# Two experiments, one fraction

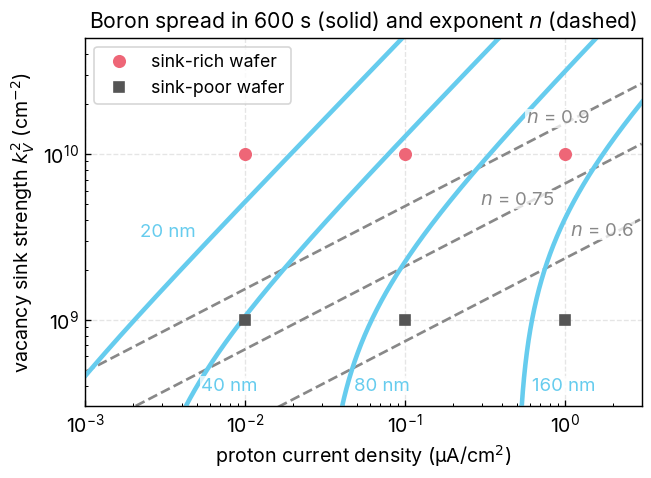

The map comes from a rate-equation model of boron in silicon at 700 °C under 300 keV protons. Its material constants are rough, and its sinks are far denser than in a good wafer.

## Why the solid lines bend

Protons knock atoms out of their sites, making vacancies and interstitials in pairs at a rate $G$ proportional to the current density $J$. Defects vanish at sinks, such as dislocations, or by recombining with each other. Let $c$ be the interstitial concentration and $K$ the sink strength on the vertical axis. Interstitial sinks scale with $K$, which keeps the ratio of vacancies to interstitials fixed, so in the steady state

$$G = aKc + bc^2,$$

with constants $a$ and $b$.

Boron moves with the help of these defects, so its diffusivity $D$ is proportional to $c$; motion without the beam is negligible here. The spread is $\sqrt{2Dt}$, and a solid line of equal spread is therefore a line of equal $c$. Along it, $bc^2$ is constant. Near the bottom of the 160 nm line this term dominates: removing sinks hardly changes the current needed, and the line stands almost upright. Far up, $aKc$ dominates and $J$ grows in proportion to $K$, as on the 20 nm line.

## What the steepness tells

Let $\varphi = aKc/G$ be the fraction of defects that reach sinks. Two experiments reveal it.

**Same spread, different wafers.** With $c$ fixed, a 1% increase in $K$ requires $\varphi$% more current. On these logarithmic axes the solid line thus has slope $m = 1/\varphi$.

**Same wafer, different currents.** With $K$ fixed, a 1% increase in $c$ raises the sink loss by 1% and recombination by 2%. Production must rise by $\varphi + 2(1-\varphi) = 2-\varphi$ percent. Hence $D \propto J^n$ locally, with

$$n = \frac{1}{2-\varphi} = \frac{m}{2m-1}.$$

Try it on the 160 nm line. Between $K = 10^9$ and $4\times10^9$ cm⁻², the current rises from about 0.62 to 1.0 μA/cm². The mean slope is

$$m \approx \frac{\log 4}{\log(1.0/0.62)} \approx 2.9,$$

which gives $n \approx 2.9/4.8 \approx 0.60$. Now find the dashed line that crosses this stretch and read its label.

The dashed lines are straight for the same reason. Fixed $n$ means fixed $\varphi$, so the two losses keep their ratio and $c$ grows as $K$. Then $G$ grows as $K^2$, giving every dashed line a slope of ½. Wherever solid lines cross the same dashed line, they are equally steep, whatever their spread.

So comparing wafers at equal boron spread predicts how any one of them will respond to a stronger beam, provided that the beam leaves the sinks unchanged and the defects do not cluster.